# Coke on a cracking-tube wall: from activity functions to the Voorhies law

**Conventions.** I write $C$ for the coke mass per unit wall area, $t$ for the time on stream and $r=dC/dt$ for the coking rate. Temperature and gas composition are constant, coke is not removed, and the rate depends on time through $C$ alone. Where the rate at $C=0$ is finite I call it $r_0$ and define the coking activity as $a=r/r_0$, so that

$$\frac{dC}{dt}=r_0\,a(C),\qquad a(0)=1 .$$

The Voorhies law is $C=At^n$ with constant $A$ and $n$. To compare other laws with it I use the local exponent

$$m=\frac{d\ln C}{d\ln t}=\frac{t}{C}\frac{dC}{dt},$$

which is the slope of a log-log plot of loading against time.

## Problem 1. A power-law activity

The coking activity falls as $C^{-p}$ with $p>0$, and the wall is clean at $t=0$. Find $C(t)$.

**Solution.** A power $C^{-p}$ diverges at $C=0$, so here I cannot normalise by $r_0$. I normalise by the rate at some reference loading instead and absorb both reference quantities in one constant $k$:

$$\frac{dC}{dt}=k\,C^{-p}.$$

Separating the variables and integrating from the clean wall gives

$$\int_0^C C'^{\,p}\,dC'=\frac{C^{1+p}}{1+p}=kt .$$

The integral converges although the initial rate diverges. Hence

$$C=At^n,\qquad n=\frac{1}{1+p},\qquad A=\left[(1+p)k\right]^{1/(1+p)} .$$

This is the Voorhies law. A steeper loss of activity, meaning a larger $p$, gives a smaller $n$.

## Problem 2. A wall that starts with coke on it

Keep the rate law of Problem 1, but let the wall carry a loading $C_0>0$ at $t=0$. What does the log-log slope do?

**Solution.** The same integration, now started at $C_0$, gives

$$C^{1+p}=C_0^{1+p}+(1+p)kt .$$

I insert $dC/dt=kC^{-p}$ into the definition of $m$ and eliminate $kt$:

$$m=\frac{kt}{C^{1+p}}=\frac{1}{1+p}\left[1-\left(\frac{C_0}{C}\right)^{1+p}\right].$$

The slope starts at 0 and rises toward $1/(1+p)$ as $C/C_0$ grows. The Voorhies law therefore needs either a clean start or a loading far above the initial one. If I overlook $C_0$ and read $n$ from the slope, I get too small an $n$ and too large a $p$.

## Problem 3. Diffusion through the growing layer

A coke precursor diffuses through a flat coke layer and reacts at the metal beneath it. Find the activity function and the exponent it leads to.

**Solution.** My premises are these:

- The layer has uniform density $\rho$, so its thickness is $L=C/\rho$.
- The precursor concentration is held at $c_g$ at the outer face of the layer.
- The diffusion coefficient $D$ is constant, and nothing is consumed inside the layer.
- The reaction at the metal is first order, with rate constant $k_s$ and local concentration $c_w$.
- The concentration profile is stationary at each thickness.

The flux through the layer then equals the consumption at the metal:

$$J=\frac{D(c_g-c_w)}{L}=k_sc_w
\quad\Rightarrow\quad
c_w=\frac{c_g}{1+k_sL/D}.$$

If one mole of precursor leaves a coke mass $w$, the rate is $wk_sc_w$. This has the form

$$\frac{dC}{dt}=\frac{r_0}{1+C/C_*},\qquad r_0=wk_sc_g,\qquad C_*=\frac{\rho D}{k_s}.$$

At the loading $C_*$ the activity has dropped to 1/2. From a clean wall, integration gives

$$C+\frac{C^2}{2C_*}=r_0t,\qquad
C=C_*\left(\sqrt{1+\frac{2r_0t}{C_*}}-1\right).$$

With $y=C/C_*$ the local exponent is

$$m=\frac{r_0t}{C(1+y)}=\frac{1+y/2}{1+y}=\frac12+\frac{1}{2(1+y)} .$$

It falls from 1 on a clean wall toward 1/2 under a thick layer. For $C\gg C_*$ the activity tends to $C_*/C$, which is the case $p=1$ of Problem 1 with $k=r_0C_*$. The loading then follows $C=\sqrt{2C_*r_0t}$. So $n=1/2$ belongs to the regime in which diffusion through the layer controls the rate.

## Problem 4. An exponential activity

Now take the Froment–Bischoff form $a=e^{-\alpha C}$ with constant $\alpha>0$, and a clean wall at $t=0$. Find the loading and the activity as functions of time.

**Solution.** Separation gives

$$\int_0^C e^{\alpha C'}dC'=\frac{e^{\alpha C}-1}{\alpha}=r_0t,$$

and therefore

$$C=\frac1\alpha\ln(1+\alpha r_0t),\qquad a=e^{-\alpha C}=\frac{1}{1+\alpha r_0t}.$$

An activity exponential in coke is thus hyperbolic in time. For $\alpha r_0t\ll1$ the loading is $r_0t$, as on a clean wall. For $\alpha r_0t\gg1$, multiplying the time by a factor $s$ adds $(\ln s)/\alpha$ to the loading. Under the Voorhies law the same step multiplies the loading by $s^n$.

## Problem 5. How the exponential form looks on a log-log plot

Find the local exponent for Problem 4, show that it decreases throughout, and locate the point where it equals 1/2.

**Solution.** With $\tau=\alpha r_0t$,

$$m(\tau)=\frac{\tau}{(1+\tau)\ln(1+\tau)} .$$

Since $\ln(1+\tau)\to\tau$ for small $\tau$, $m\to1$ there. For large $\tau$ the expression tends to $1/\ln(1+\tau)$, so $m\to0$. Between the limits I differentiate:

$$\frac{d\ln m}{d\ln\tau}=\frac{\ln(1+\tau)-\tau}{(1+\tau)\ln(1+\tau)}<0,$$

because $\ln(1+\tau)<\tau$ for $\tau>0$. The exponent falls steadily from 1 toward 0, so no single pair $A,n$ reproduces this law at all times.

The value 1/2 is reached once, where $2\tau=(1+\tau)\ln(1+\tau)$. The root is $\tau_{1/2}=$ 3.92.

This point holds a trap for inference. If I read $m=1/2$ as a Voorhies exponent, Problem 1 gives $p=1$. But the true logarithmic slope of the activity is

$$-\frac{d\ln a}{d\ln C}=\alpha C=\ln(1+\tau),$$

which at $\tau_{1/2}$ equals 1.59. The relation $n=1/(1+p)$ was derived for constant $p$, and here $p$ drifts with the loading.

## Problem 6. Two readings from a tube wall

I apply the three laws to a coke layer on the Fe-Ni-Cr wall of an ethane-cracking tube. The wall is a model: it starts clean, and its loadings are made-up readings. They are $C_1=$ 20 g/m² at $t_1=$ 20000 s and $C_2=$ 44 g/m² at $t_2=$ 80000 s. Fit each law to both readings and predict the loading at $t_3=$ 320000 s.

**Solution.** I set $s=t_2/t_1$ and $q=C_2/C_1$. Each law has two constants, so two readings fix it. The alloy and the gas enter through these constants.

*Voorhies law.* Dividing the two readings gives

$$n=\frac{\ln q}{\ln s},\qquad C(t_3)=C_2\left(\frac{t_3}{t_2}\right)^n .$$

I find $n=$ 0.569, which corresponds to $p=1/n-1=$ 0.758.

*Diffusion law.* I write $b=1/(2C_*)$, so that $C+bC^2=r_0t$ at both readings. Eliminating $r_0$ gives

$$b=\frac{t_2C_1-t_1C_2}{t_1C_2^2-t_2C_1^2}.$$

A positive $b$ follows when $\sqrt s<q<s$, which these readings satisfy. The constants are $C_*=$ 4.67 g/m² and $r_0=$ 0.00314 g/(m² s).

*Exponential law.* With $u=\alpha r_0t_1$ the ratio of the readings requires

$$\frac{\ln(1+su)}{\ln(1+u)}=q .$$

The logarithm of the left side has the derivative $m(su)-m(u)$ with respect to $\ln u$. By Problem 5 this is negative for $s>1$. The left side falls from $s$ to 1 as $u$ runs from 0 to infinity, so there is one root for $1<q<s$. Here it is $u=$ 1.27. Then

$$\alpha=\frac{\ln(1+u)}{C_1},\qquad r_0=\frac{u}{\alpha t_1},$$

which gives $\alpha=$ 0.0411 m²/g and $r_0=$ 0.00155 g/(m² s).

The predictions at $t_3$ are:

| Law | $C(t_3)$ in g/m² | Local exponent at $t_3$ |
|---|---|---|
| Voorhies | 96.8 | 0.569 |
| Diffusion through the layer | 92.3 | 0.524 |
| Exponential activity | 74.5 | 0.311 |

All three pass through the same two points, yet they separate at the third time. The inferred clean-wall rate also depends on the law: the diffusion form gives 2.03 times the value from the exponential form, and the Voorhies form gives no finite value.

## Problem 7. Which law survives a third reading?

A third made-up reading on the model wall is $C_3=$ 75 g/m² at $t_3$, with an uncertainty $\delta=$ 4 g/m². I treat the first two readings as free of error and reject a law if its prediction misses $C_3$ by more than $2\delta$. Which laws remain, and what does a slope of 1/2 tell me about this wall?

**Solution.** The misses, taken as prediction minus reading in units of $\delta$, are:

- Voorhies law: 5.45
- Diffusion law: 4.33
- Exponential law: −0.115

The first two are rejected and the exponential law remains. In that law the activity at $t_3$ is

$$a=\frac{1}{1+ut_3/t_1},$$

or 0.0467.

How do three laws that agree at the first two readings come apart at the third? The loading is plotted against time for each law, with its constants held at the values fitted to $C_1$ and $C_2$, together with all three readings and the upper rejection limit $C_3+2\delta=$ 83.0 g/m², which applies at $t_3$. At that time the Voorhies and diffusion curves lie close together above the limit, while the exponential curve passes almost through the reading.

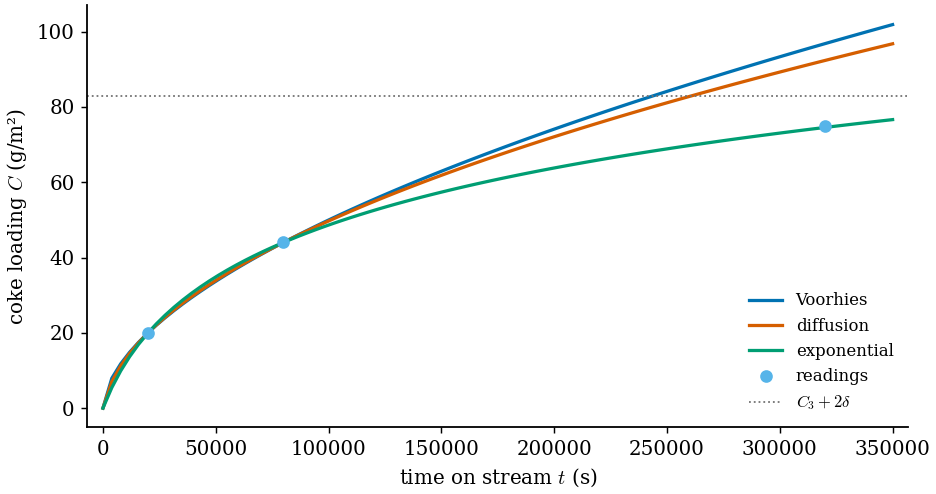

The same fit settles the question of the slope. The local exponent passes through 1/2 at

$$t_{1/2}=\frac{\tau_{1/2}}{u}\,t_1,$$

which is 6.15 × 10⁴ s and lies between the first two readings. Between these readings the mean slope is 0.569; between the second and third reading times the fitted law has a mean slope of 0.380. A slope near 1/2 in the first interval would have suggested diffusion, although the surviving law contains no diffusion step.

For this wall I therefore keep $C=\alpha^{-1}\ln(1+\alpha r_0t)$. A Voorhies exponent taken from it describes the time window in which it was fitted. It becomes a constant of the coking law when the activity is a fixed power of the loading and the wall starts clean.